Uniform surface stress and the flexural frequencies of a cantilever

PROBLEM

A cantilever of length L = 100 µm and width b = 10 µm has a silicon nitride core of thickness h = 500 nm. Its top and bottom each carry a gold film of thickness d = 50 nm, so the total thickness is H = h + 2d = 600 nm. The core has an assumed Young's modulus E_SiN = 250 GPa and an assumed density ρ_SiN = 3000 kg/m³. The gold has an assumed density ρ_Au = 19000 kg/m³ and is assumed to have a face diagonal of its cubic cell along the beam. Its elastic constants are the compiled room-temperature values listed by Blaschke: C₁₁ = 192.44 GPa, C₁₂ = 162.98 GPa, C₄₄ = 42 GPa.

Mercury adsorbs equally on the two gold faces. It gives each an assumed surface stress τ = −0.2 N/m, uniform and independent of strain. The clean beam is taken to be free of stress. All results are those of this model.

(a) Find the first three flexural frequencies of the clean beam.

(b) Find the static strain, the layer stresses and the net axial force after adsorption, and the change of the frequencies caused by τ. Leave the mass of the mercury to part (d).

(c) Repeat the frequency calculation for a tip that can still deflect and rotate but is restrained along the axis, first by a spring as stiff as the beam is in extension, then rigidly.

(d) For the free tip, find the shift of the fundamental caused by each of three additions: an assumed coverage Γ = 5.0 × 10¹⁴ atoms/cm² on each face, with atomic mass m = 200.59 amu; an assumed surface elastic modulus S = 5 N/m; and an assumed coefficient g = −10 that changes the tangent modulus of each layer from E to E(1 + gε) at strain ε.

SOLUTION

1. What the beam model assumes.

The coordinate x runs from the clamp at 0 to the tip at L, and z is measured upward from the midplane. The midplane has axial displacement u and transverse displacement w. Primes denote ∂/∂x and dots denote time derivatives. Sections stay plane and normal to the axis, each layer is linearly elastic and in uniaxial stress, and strains and slopes are small. Rotary inertia, damping and the side faces are left out. Dimensions and densities are those of the unstressed beam.

An element dx of the midplane acquires the length dx √((1 + u′)² + w′²). To lowest order in u′ and in w′ its strain is e below, and the strain of the model at height z is

ε = e − z w″,  e = u′ + ½w′².  (1)

The term ½w′² has to be kept. A force that is present before the vibration starts does work on it at second order in the amplitude, which is the order of the bending energy.

2. What surface stress means here.

Each face has an energy per unit unstrained area

γ(ε) = γ₀ + τε,  (2)

where ε is the strain at that face. The surface stress dγ/dε = τ is a force per unit width along the beam. Positive τ is tensile: the face lowers its energy by shortening. The given τ is negative, so the faces tend to lengthen. Independence of strain means that (2) has no term in ε² or beyond. The constant γ₀ produces no force and is dropped.

3. Which modulus the gold has.

A uniaxial stress σ along the face diagonal between the first two cube axes has the components σ₁₁ = σ₂₂ = σ₁₂ = σ/2 in the cube axes. Hooke's law for a cubic crystal gives ε₁₁ = ε₂₂ = (σ/2)C₁₁/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] and ε₁₂ = σ/(4C₄₄). The strain along the stress is ½(ε₁₁ + ε₂₂) + ε₁₂, so

1/E_Au = C₁₁/[2(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] + 1/(4C₄₄).

The compiled constants give E_Au = 81.6 GPa.

4. How three layers become one beam.

"Bulk" means the core and the two films together. Their elastic energy per unit length is the integral of ½Eε² over the section. The modulus is even in z, so the cross term −E z e w″ integrates to zero and leaves ½Ke² + ½Dw″². The axial stiffness K, the bending stiffness D and the mass per unit length μ are

K = b(E_SiN h + 2E_Au d)
 = (10 µm)(1.25 × 10⁵ N/m + 8160 N/m) = 1.33 N,

D = b[E_SiN h³/12 + E_Au(H³ − h³)/12]
 = (10 µm)(2.60 × 10⁻⁹ N m + 6.19 × 10⁻¹⁰ N m) = 3.22 × 10⁻¹⁴ N m²,

μ = b(ρ_SiN h + 2ρ_Au d)
 = (10 µm)(0.00150 kg/m² + 0.00190 kg/m²) = 3.40 × 10⁻⁸ kg/m.

5. Where the equality of the faces is used.

The top and bottom faces have the strains ε₊ = e − ½Hw″ and ε₋ = e + ½Hw″. With surface stresses τ₊ and τ₋ their energy per unit length would be

b(τ₊ + τ₋)e − ½bH(τ₊ − τ₋)w″.

The second term is the work of a bending moment, and it vanishes for τ₊ = τ₋ = τ. What remains is Fe, with the surface force

F = 2bτ = 2(10 µm)(−0.2 N/m) = −4.00 × 10⁻⁶ N.

The potential energy of the beam is therefore

U = ∫₀ᴸ (½Ke² + ½Dw″² + Fe) dx,  (3)

and its kinetic energy is ½μ∫₀ᴸ (u̇² + ẇ²) dx.

6. Which force enters the bending equation.

The derivative of the integrand of (3) with respect to e is

N = Ke + F.  (4)

This is the net axial force across a section, bulk plus surface. Since δe = δu′ + w′δw′, the variation of the energy is

δU = ∫₀ᴸ [N(δu′ + w′δw′) + Dw″δw″] dx.

Integration by parts and Hamilton's principle give

μü = N′,  μẅ + Dw⁗ − (Nw′)′ = 0.  (5)

At the clamp u = w = w′ = 0. At the tip δu, δw′ and δw are arbitrary, so their coefficients vanish:

N = 0,  w″ = 0,  Dw‴ − Nw′ = 0  at x = L.  (6)

The surface force appears in (5) and (6) through the sum N and nowhere else. The first of the three tip conditions is the one that fixes its static value.

7. Why the cancellation holds at every section.

Take the straight static state, w = 0, and call its net force N₀. The first equation of (5) makes N₀ independent of x, and (6) makes it zero at the tip. Hence

N₀ = 0 for all x,  u′ = ε₀ = −F/K.  (7)

This is the force balance of the piece between any section and the tip. No external axial force acts on that piece, so the bulk force Kε₀ at the cut is equal and opposite to the surface force F.

With the data,

ε₀ = (4.00 × 10⁻⁶ N)/(1.33 N) = 3.00 × 10⁻⁶,

and the beam lengthens by ε₀L = 0.300 nm. The core carries the tensile stress E_SiN ε₀ = 0.751 MPa and the gold carries E_Au ε₀ = 0.245 MPa. Multiplied by their areas, these stresses give 3.75 × 10⁻⁶ N in the core and 2.45 × 10⁻⁷ N in the two films. The sum is 4.00 × 10⁻⁶ N, which is −F.

8. The frequency equation, with the net force left open.

For a small vibration about the straight state, N differs from N₀ by a term of first order in the axial motion. Its product with w′ is of second order, so the linear flexural equation is

μẅ + Dw⁗ − N₀w″ = 0.

We keep N₀ general for use in part (c). Put w = W(ξ) cos ωt, where t is time and ξ = x/L, and define the pure numbers

p = N₀L²/D,  Ω = ωL²√(μ/D).

With primes on W denoting d/dξ,

W⁗ − pW″ = Ω²W,  (8)

with W = W′ = 0 at ξ = 0 and W″ = W‴ − pW′ = 0 at ξ = 1. The exponents of the solutions are ±α and ±iβ, where α² − β² = p and αβ = Ω. The combination that meets the clamp conditions is

W = A(cosh αξ − cos βξ) + B(sinh αξ − (α/β) sin βξ).

The two tip conditions become

A(α² cosh α + β² cos β) + B(α² sinh α + αβ sin β) = 0,
Aβ(β sinh α − α sin β) + B(β² cosh α + α² cos β) = 0.

Their determinant vanishes when

2α²β² + (α⁴ + β⁴) cosh α cos β + αβ(α² − β²) sinh α sin β = 0.  (9)

9. The answers to (a) and (b).

For p = 0 we have α = β = λ, and (9) reduces to 1 + cosh λ cos λ = 0. Its first roots are λ₁ = 1.8751, λ₂ = 4.6941 and λ₃ = 7.8548. The frequencies ω/2π are

fₙ = λₙ² f₀,  f₀ = √(D/μ)/(2πL²).  (10)

Here √(D/μ) = 9.74 × 10⁻⁴ m²/s, so

f₀ = (9.74 × 10⁻⁴ m²/s)/[2π(100 µm)²] = 15.50 kHz,

f₁ = 54.48 kHz,  f₂ = 341.4 kHz,  f₃ = 956.1 kHz.

The clean beam has p = 0 because it carries no force. The beam with mercury has p = 0 by (7). The constants D and μ do not contain τ, so the two beams obey the same equation with the same boundary conditions. The surface stress changes no flexural frequency and no mode shape:

Δfₙ = 0 for every n.

10. What becomes of the transverse load of a curved surface.

The variation of the surface energy by itself is

δ(F∫₀ᴸ e dx) = F δu(L) + F w′(L) δw(L) − ∫₀ᴸ F w″ δw dx.

Forces are the negatives of these coefficients. The faces thus load the bulk in three ways: with a distributed transverse force Fw″ per unit length, with a transverse tip force −Fw′(L), and with an axial tip force −F.

The axial tip force creates the bulk force Kε₀ = −F. The same variation with Kε₀ in place of F shows that this bulk force contributes −Fw″ along the beam and +Fw′(L) at the tip. Both transverse loads of the surface are therefore cancelled, for any shape w.

11. How large the two cancelling terms are.

Multiply (8) by W and integrate by parts from 0 to 1. The boundary terms vanish, leaving

Ω² = (∫W″² dξ + p∫W′² dξ)/∫W² dξ.

For the fundamental at p = 0 the first term gives λ₁⁴ = 12.36, and quadrature gives G = ∫W′² dξ/∫W² dξ = 4.648. Split p into a surface part p_s = FL²/D = −1.241 and a bulk part p_b = Kε₀L²/D = −p_s. Then

Ω₁² = λ₁⁴ + p_s G + p_b G,

with p_s G = −5.77 and p_b G = 5.77. Each has a magnitude of 46.7 % of the bending term. The zero in part (b) comes from their opposite signs and does not require a small p_s.

12. Why bending costs no surface energy.

Bend the beam into a shape w(x) and let u take the value that minimises U. This requires N = 0, so e keeps the value ε₀ and u′ = ε₀ − ½w′². The tip draws back by ½∫₀ᴸ w′² dx while the midplane keeps its length. By (1), the top face changes its length by −½Hw′(L) and the bottom face by +½Hw′(L). Their total length is unchanged, and an energy that is linear in length, as (2) is, stays constant.

13. Why the free cantilever does not buckle.

Write u = ε₀x + ũ and ẽ = ũ′ + ½w′². Then e = ε₀ + ẽ, and (3) becomes

U = ∫₀ᴸ (½Kẽ² + ½Dw″²) dx − ½F²L/K.

Apart from a constant this is the energy of the clean beam. The kinetic energy keeps its form, ũ vanishes at the clamp, and ũ is unconstrained at the tip. Within the strain (1), the stressed and the clean beam therefore have the same motions about their static states, without any linearisation. The integral is non-negative and vanishes in the straight state, so that state has the lowest energy for either sign of τ.

14. What a restrained tip changes: part (c).

Attach a spring of stiffness k that acts along x and is relaxed when the beam is clean. Its energy ½ku(L)² changes the first condition of (6) to N = −ku(L) and leaves the other two as they are. The static force is still uniform, and (4) gives u(L) = (N₀ − F)L/K. Eliminating u(L),

N₀ = F r/(1 + r),  r = kL/K.  (11)

A spring as stiff as the beam has k = K/L = 1.33 × 10⁴ N/m, so r = 1 and N₀ = F/2. A rigid restraint has r → ∞ and N₀ = F. For each case we put α = √(β² + p) in (9), solve for β and obtain the frequency as αβf₀.

Free tip, p = 0:
f₁ = 54.48 kHz, f₂ = 341.4 kHz, f₃ = 956.1 kHz.

Spring, p = −0.6205:
f₁ = 47.58 kHz, f₂ = 334.3 kHz, f₃ = 950.0 kHz.

Rigid restraint, p = −1.241:
f₁ = 39.16 kHz, f₂ = 327.0 kHz, f₃ = 943.9 kHz.

The rigid restraint lowers the three frequencies by 28.1 %, 4.24 % and 1.27 %. A calculation that omits the bulk force and puts F in place of N₀, both in the bending equation and in the tip shear condition Dw‴ − N₀w′ = 0, produces the numbers of the rigid restraint. It describes a tip held by the external axial force F, and it violates the condition N = 0 of a free tip.

The restrained beam can buckle. As Ω → 0 at negative p, α → 0 and β² → −p, so (9) reduces to cos β = 0. The first root gives p = −π²/4. For the rigid restraint this corresponds to

τ_c = −π²D/(8bL²) = −0.398 N/m.

The given stress is 0.503 times this value, so the straight state used above is stable.

The surface stress τ is varied in the figure, which shows the fundamental from (9) for the free tip, the spring with r = 1 and the rigid restraint, with L, b, K, D and μ held fixed. The free tip stays at f₁ = 54.48 kHz for every τ, while a restrained tip has a higher frequency for tensile τ and a lower one for compressive τ. With the rigid restraint f₁ falls to zero as τ approaches τ_c = −0.398 N/m at the left edge.

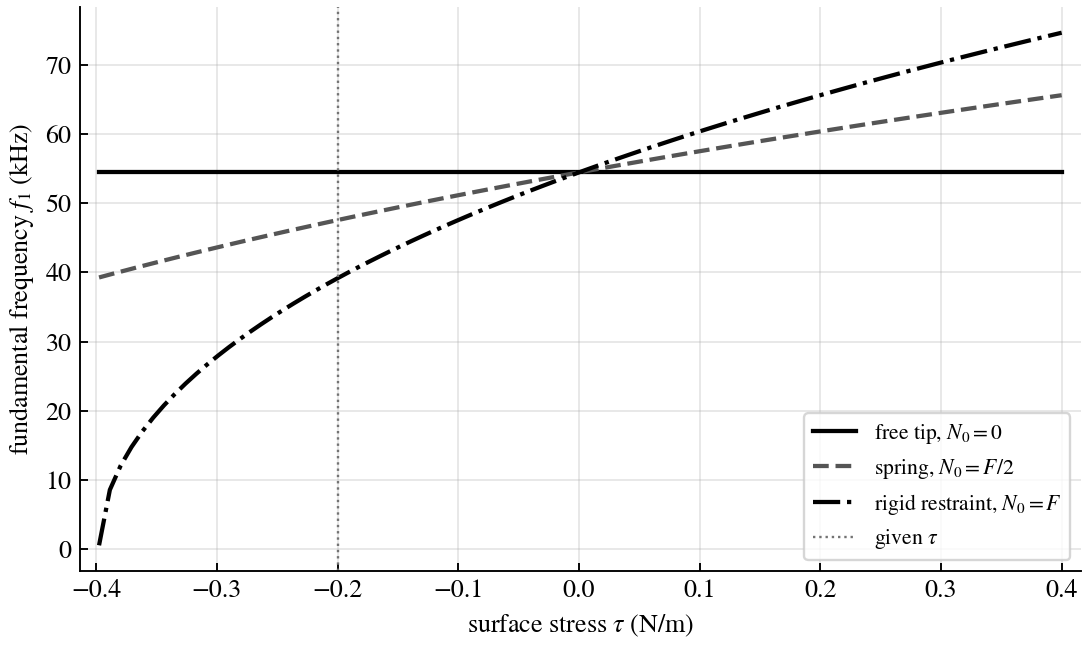

15. The mass of the mercury: part (d), first addition.

The adsorbed atoms move with the faces and add

Δμ = 2bΓm = 3.33 × 10⁻¹¹ kg/m

to the mass per unit length. They leave (7) unchanged. By (10),

Δf/f = (1 + Δμ/μ)^(−1/2) − 1 = −4.89 × 10⁻⁴,

and the fundamental shifts by −26.7 Hz.

16. Surface elasticity: the second addition.

Add ½Sε² to (2), so that the surface stress becomes τ + Sε. The two faces contribute the further energy per unit length

½bS(ε₊² + ε₋²) = bSe² + ¼bSH²w″².

Thus K becomes K + 2bS and D becomes D + ΔD, with

ΔD = ½bSH² = 9.00 × 10⁻¹⁸ N m².

The argument for N₀ = 0 does not depend on the value of K and still holds. The change in bending stiffness gives

Δf/f = (1 + ΔD/D)^(1/2) − 1 = 1.40 × 10⁻⁴,

or 7.61 Hz in the fundamental. This shift contains S and is independent of τ.

17. Nonlinear elasticity: the third addition.

Keep the strain (1) and give each layer the energy density ½Eε² + gEε³/6, whose second derivative is E(1 + gε). Integration over the section gives the bulk energy per unit length

K(½e² + ge³/6) + ½D(1 + ge)w″².

The static strain e₀ again makes the net force vanish: K(e₀ + ½ge₀²) + F = 0. The root that goes to zero with F satisfies 1 + ge₀ = √(1 + 2gε₀). No axial force enters the linear flexural equation, but its bending stiffness is now D(1 + ge₀). Hence

Δf/f = (1 + 2gε₀)^(1/4) − 1 = −1.50 × 10⁻⁵,

which is ½gε₀ to first order in ε₀. The fundamental shifts by −0.818 Hz. This shift does depend on τ, through the strain at which the layers vibrate. With the assumed parameters it is the smallest of the three in magnitude, and the mass shift is the largest.

18. How a ratio of frequencies separates the cases.

The three additions change D or μ and leave p = 0. Each multiplies all the frequencies (10) by a common factor, so f₂/f₁ keeps the value (λ₂/λ₁)² = 6.267. The net force of part (c) changes the roots themselves: the ratio is 7.025 with the spring and 8.349 with the rigid restraint. The ratio therefore distinguishes this axial force from the three additions, but it cannot distinguish the additions from one another.

19. Which other stresses drop out.

A strain-independent bulk stress σ_r(z) that is even in z adds (b∫σ_r dz)e to the energy per unit length. It changes the constant F and nothing else in (3). For example, warm the beam by ΔT = 1 K at fixed moduli. With the compiled expansion coefficient of gold, a = 14.2 ppm/K (Kaye and Laby), each film has σ_r = −E_Au aΔT and acts like a surface stress σ_r d = −0.0579 N/m. Expansion of the core adds another constant to F. At a free tip (7) holds for any F, so these stresses leave the frequencies unchanged as well.

20. Where the single dimension is used.

Admit a coordinate y across the width. In a plate, the static membrane forces per unit length N_xx, N_xy and N_yy, each bulk plus surface, enter the energy of vibration through

∬ [½N_xx (∂w/∂x)² + N_xy (∂w/∂x)(∂w/∂y) + ½N_yy (∂w/∂y)²] dx dy.

The balance of the piece beyond a section gives ∫N_xx dy = 0. The whole term therefore vanishes when w is independent of y, as it is in the beam model.

That balance does not make the membrane forces vanish point by point. If they all vanished in an isotropic plate with an isotropic surface stress, the plate would have a uniform, nonzero lateral strain. A clamp that fixes every point of the edge x = 0 forbids such a strain along that edge. Membrane forces then remain, and the section balance no longer forces their energy to vanish for a deflection that varies across the width.

The result Δfₙ = 0 thus holds under the premises used in comments 1 to 9: a one-dimensional, linearly elastic beam with the strain (1), a symmetric section, equal and strain-independent surface stresses, unchanged mass, and a tip free of axial force.